# Prediction: electron heating in helium at 5.7 V/cm

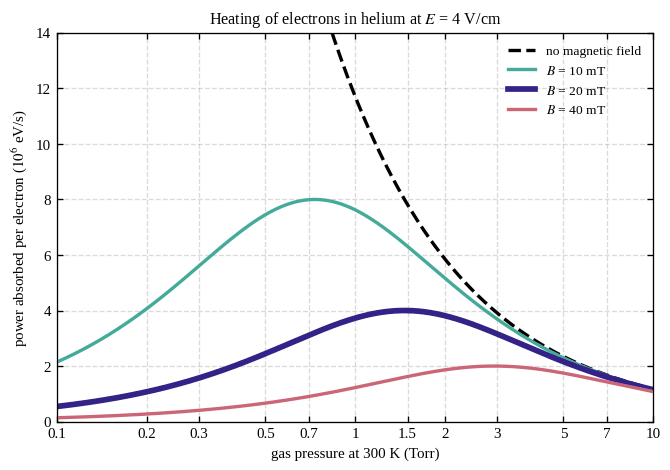

Suppose you are designing a helium cell whose pressure may wander anywhere between 2 and 5 Torr. The electrons should be heated as strongly as at the top of the dark blue curve, and the heating should change as little as possible as the pressure wanders. Which magnetic field $B$ and which electric field $E$ should you choose?

The curves are calculated for steady, uniform fields at right angles to each other, with a collision rate that depends on the pressure but not on the electron's speed.

**Choose the magnetic field by flatness**

Follow each curve from the 2 Torr mark to the 5 Torr mark. The dark blue one falls from about 3.8 to 2.2, and the teal and dashed ones drop even more steeply. The salmon curve has its maximum inside this range and stays within about 15 % of it. So, of the fields drawn, take 40 mT.

The hump has two sides because collisions do two jobs. Between collisions, the magnetic field bends an electron's path. When collisions are rare, the electron mostly drifts sideways, across the electric force, and gains little energy. Collisions break up this turning and let it move along the force. When they are very frequent, however, they hold back the drift itself. The best pressure is where the collision frequency $\nu$ equals the turning rate $\omega = eB/m$, with $e$ the elementary charge and $m$ the electron mass.

**Choose the electric field by height**

The salmon curve is flat enough but too low. Compare its top with the dark blue top: the heating must double.

Now change only $E$. Power is force times the speed along the force. The force is proportional to $E$ and, at a fixed collision rate, so is the drift speed. The power therefore grows as $E^2$, and doubling it requires

$$E = \sqrt{2}\times 4\ \text{V/cm} \approx 5.7\ \text{V/cm}.$$

**The prediction**

Redrawn at 5.7 V/cm, the figure should look like this:

- Every curve is twice as high at every pressure.
- No maximum moves left or right, because the condition $\nu=\omega$ does not contain $E$.
- The salmon curve rises to the peak height that the dark blue one has now. At the ends of your range it reads about 3.7 (2 Torr) and 3.5 (5 Torr).
- The dark blue curve rises to the peak height that the teal one has now, and the teal maximum lies above the frame.
- The dashed curve, which is inversely proportional to pressure, leaves the top of the frame at twice the pressure at which it leaves now.

The two settings thus have separate tasks. The magnetic field decides at which pressure the heating is steady; the electric field decides how strong it is. Raising $E$ cannot flatten a curve, since both ends of the range grow by the same factor.

**Two conditions on the real cell**

The sideways drift must have a closed path. If walls block it, charge collects on them and creates a second electric field, which brings the heating back up to the dashed curve. The flat top is then lost.

Also, a stronger field makes the electrons faster, and in real helium the collision rate does vary somewhat with speed. If the faster electrons collide more often at the same pressure, the maximum will lie at a lower pressure than predicted. A small adjustment of $B$ can bring it back.

**Moving to another pressure range**

Compare the positions of the three maxima: each doubling of $B$ doubles the best pressure and halves the height. For a cell working between 4 and 10 Torr, you would therefore choose 80 mT. To keep the same peak heating, $E$ must rise by another factor of $\sqrt{2}$, to 8 V/cm.